How does corner rounding respond? Lax–Friedrichs in a four-rate silicon etch

SETUP

Silicon fills z < h(x,t), with x along [110] and z along [001]; the profile is uniform in the third direction. For the level-set function z − h, etching at normal rate R gives

h_t + H(h_x) = 0, H(p) = R √(1 + p²).

The four-rate model fixes R on (100), (311), (111) and (110), with equal rates on symmetry-equivalent planes. It interpolates so that H is linear in |p| between the slopes 0, √2/3 and √2 of the first three planes, and rises with slope R₁₁₀ beyond. For p > 0 the three pieces have

H′ = s₁ = (√11 R₃₁₁ − 3 R₁₀₀)/√2
H′ = s = (3√3 R₁₁₁ − √11 R₃₁₁)/(2√2)
H′ = R₁₁₀

With one-sided differences p⁺ and p⁻, the scheme is

h_new = h − dt [H((p⁺ + p⁻)/2) − α(p⁺ − p⁻)/2].

The derivative of h_new is 1 − α dt/dx with respect to the node's own old value, and (dt/2dx)(α ± H′) with respect to its left (+) and right (−) neighbours. None is negative if α ≥ max|H′| and α dt/dx ≤ 1: the scheme is then monotone. With several axes the second condition becomes dt Σ αᵢ/dxᵢ ≤ 1.

Take a corner whose two slopes both lie between √2/3 and √2. There H is linear, so the true corner moves at speed s and stays sharp. In the scheme, the three derivatives act as weights that spread the slope jump over the nodes. Its variance grows per step by dx²[α dt/dx − (s dt/dx)²] = 2ν dt, with

ν = (dx/2)(α − s² dt/dx).

This is the spreading produced by h_t + H(h_x) = ν h_xx. After time t the corner has rms half-width σ = √(2νt).

QUESTION

Assumed rates are R₁₀₀ = 14, R₁₁₀ = 24, R₃₁₁ = 17 and R₁₁₁ = 0.2 nm/s. The run has dx = 10 nm, dt = 0.35 s and t = 350 s, and α is set to max|H′|. How does σ respond to each change below, made separately?

A. dt is halved.
B. dx is halved.
C. R₃₁₁ rises to 22 nm/s.
D. R₁₀₀ rises to 20 nm/s.

REASONING

A. The subtracted term s² dt/dx halves, so ν grows. Smaller time steps round the corner more.

B. α dt/dx doubles and passes 1, so monotonicity is lost. If dt is halved too, ν halves and σ falls by √2.

C. |s| grows, which lowers ν while α = R₁₁₀. Once |s| exceeds R₁₁₀, α must follow it, and ν = (dx/2)α(1 − α dt/dx). This falls with rising α when α dt/dx > 1/2, as here. The corner gets sharper.

D. s does not contain R₁₀₀, and α stays at R₁₁₀. Nothing changes.

CALCULATION

Start: s = −19.6 nm/s, α = 24 nm/s, ν = 53.0 nm²/s, σ = 193 nm.

A. σ = 246 nm, a factor of 1.28.

B. The node's own weight becomes −0.680. With dt halved too, σ = 136 nm.

C. |s| overtakes R₁₁₀ at R₃₁₁ = 20.8 nm/s. At the new rate α = 25.4 nm/s, the largest allowed dt drops from 0.417 to 0.393 s, and σ = 98.9 nm.

D. σ = 193 nm, as at the start.

Beyond the vertical line, where |s| exceeds R₁₁₀, σ keeps falling with R₃₁₁ at dt = 0.35 s but rises at dt = 0.0875 s, where α dt/dx is below 1/2. The curves show σ against R₃₁₁ for three time steps, with α = max|H′| throughout and the other rates, dx = 10 nm and t = 350 s held at their starting values.

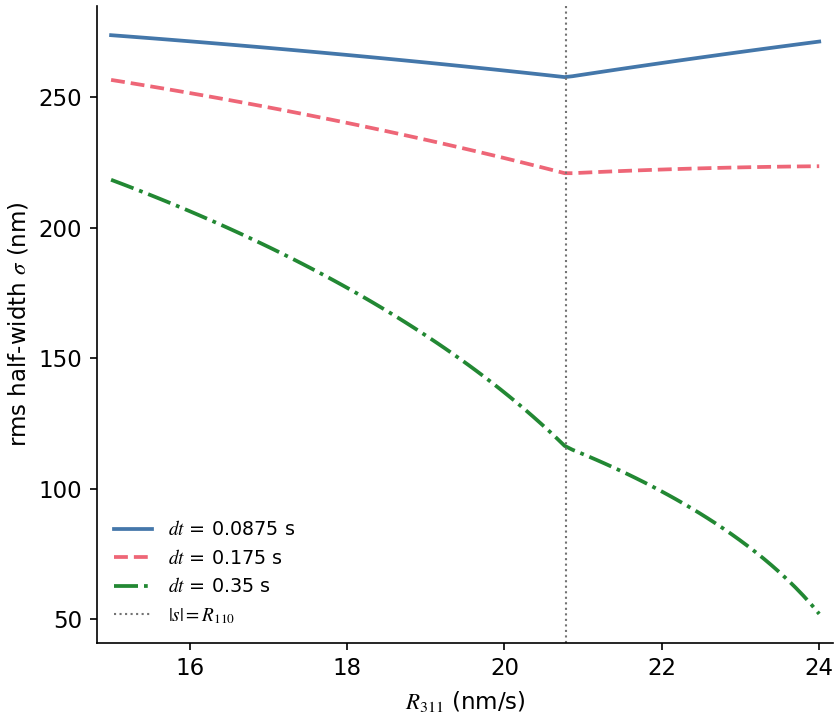

CONSEQUENCE

At fixed dt/dx, ν is proportional to dx. For bounded, Lipschitz-continuous initial profiles, the Crandall–Lions theorem then gives convergence of this monotone scheme to the viscosity solution as dx → 0.